Appendix: Exchange in the local energy with tensor hypercontraction

Conventions. The orbitals p, q, r, s are real and orthonormal, M in number. The trial state Ψ and the walker φ are single determinants with nonzero overlap and N = N↑ + N↓ electrons. Their orbital matrices for spin σ are Ψ and φ (M × Nσ), and

Gσ_pq = ⟨Ψ|c†_pσ c_qσ|φ⟩/⟨Ψ|φ⟩ = [φ(Ψ†φ)⁻¹Ψ†]_qp.

The interaction is ½ Σ (pr|qs) c†_pσ c†_qτ c_sτ c_rσ, summed over orbitals and spins. Its integrals are assumed to factorise as

(pr|qs) = Σ_μν X_pμ X_rμ W_μν X_qν X_sν,

with X real, W real and symmetric, and N_μ = cM points at fixed c ≥ 1. Define gσ = XᵀGσX and ρ_μ = Σ_σ gσ_μμ.

1. Wrong attempt

This derivation is wrong and ends in a wrong exchange energy.

(a) Wick's theorem gives the exchange term −½ Σ_σ Σ (pr|qs) Gσ_ps Gσ_qr.
(b) Inserting the factorisation gives −½ Σ_σ Σ_μν W_μν gσ_μν gσ_νμ.
(c) G is a one-particle density matrix, hence Hermitian, so gσ_νμ = (gσ_μν)*.
(d) Therefore E_X = −½ Σ_σ Σ_μν W_μν |gσ_μν|².

2. Symptom

A single electron must have zero interaction energy. Take two orbitals, O and Mg, with X = 1, so that W_μν is the repulsion between orbitals μ and ν. Let the trial orbital be (1, 0) and the walker orbital (1, z). Then

G = [[1, z], [0, 0]].

The direct energy is ½W_OO, but (d) gives −½W_OO − ½V|z|², where V = W_OMg. The sum is −½V|z|² instead of zero: the electron interacts with itself whenever z and V are nonzero.

3. Faulty line

Line (c) fails. G is a mixed estimator between two different states, and here G_OMg = z while G_MgO = 0. A real z does not restore Hermiticity.

4. Mended derivation

Wick's theorem for the mixed estimator reads

⟨c†_pσ c†_qτ c_sτ c_rσ⟩ = Gσ_pr Gτ_qs − δ_στ Gσ_ps Gσ_qr.

In the first term, the sums over p, r and over q, s give ρ_μ and ρ_ν. In the second, the sum over p, s gives gσ_μν and the sum over q, r gives gσ_νμ. Hence

E_J = ½ Σ_μν W_μν ρ_μ ρ_ν,
E_X = −½ Σ_σ Σ_μν W_μν gσ_μν gσ_νμ.

No complex conjugate appears. For one electron g_μν = a_μ b_ν, so g_μν g_νμ = ρ_μ ρ_ν and E_J + E_X = 0.

Cost. With A = XᵀΨ* and B = Xᵀφ(Ψ†φ)⁻¹, gσ = ABᵀ. Since Nσ ≤ M ≤ N_μ, forming A, B and gσ takes O(N_μ²N) operations, and the final contractions take O(N_μ²). The one-body energy Σ h_pq Gσ_pq adds O(M²N). The total is cubic in cell size when M and N grow in proportion to it. Storing X, W and gσ takes O(N_μ²) memory.

5. Size of the error

Model the 54-atom MgO cell as 27 O–Mg pairs of the above kind, each with one electron per spin. Both spins have the same orbitals, and G is block diagonal in the pairs. Each pair and spin contributes −½V|z|², so

E_X(wrong) − E_X(right) = −27 V|z|².

For an assumed V = 6 eV and an assumed |z| = 0.1, the error is −1.62 eV per cell for this walker. Its magnitude is 20.7 % of the MgO band gap of 7.83 eV (compiled value, Miglio 2020). The error belongs to the model and, at fixed V and |z|, grows in proportion to the number of pairs.

The magnitude of the error rises quadratically with |z| and reaches the MgO band gap at |z| = 0.220. Plotted is |E_X(wrong) − E_X(right)| per cell against |z|, with 27 pairs and V = 6 eV held fixed; the horizontal line marks the gap.

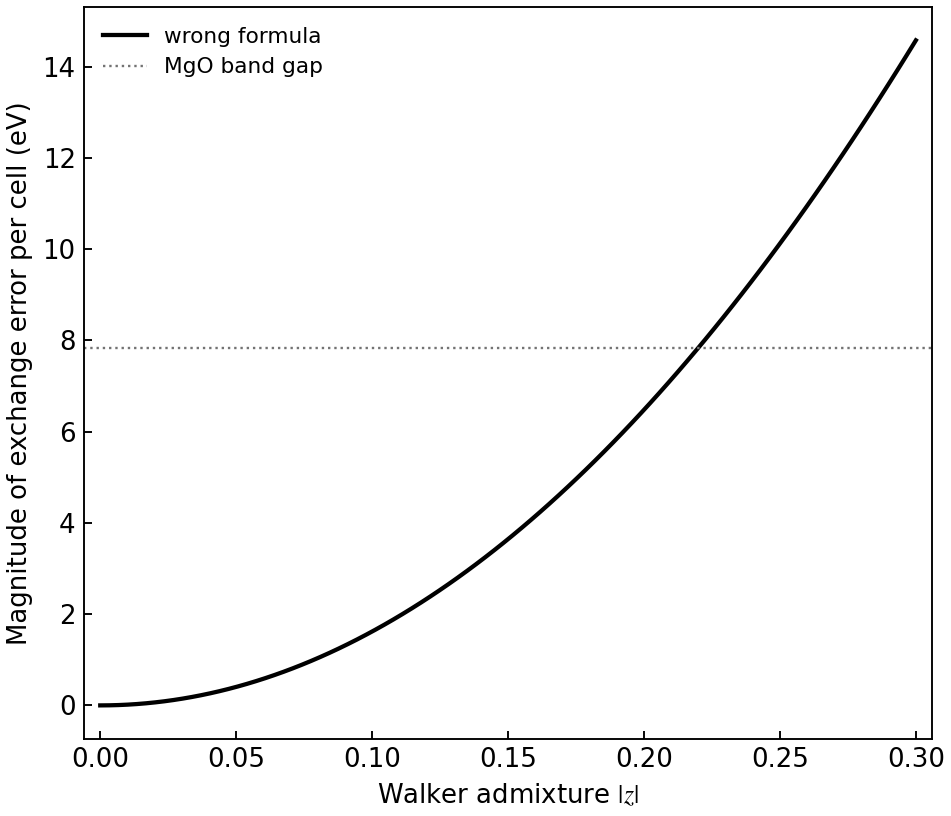

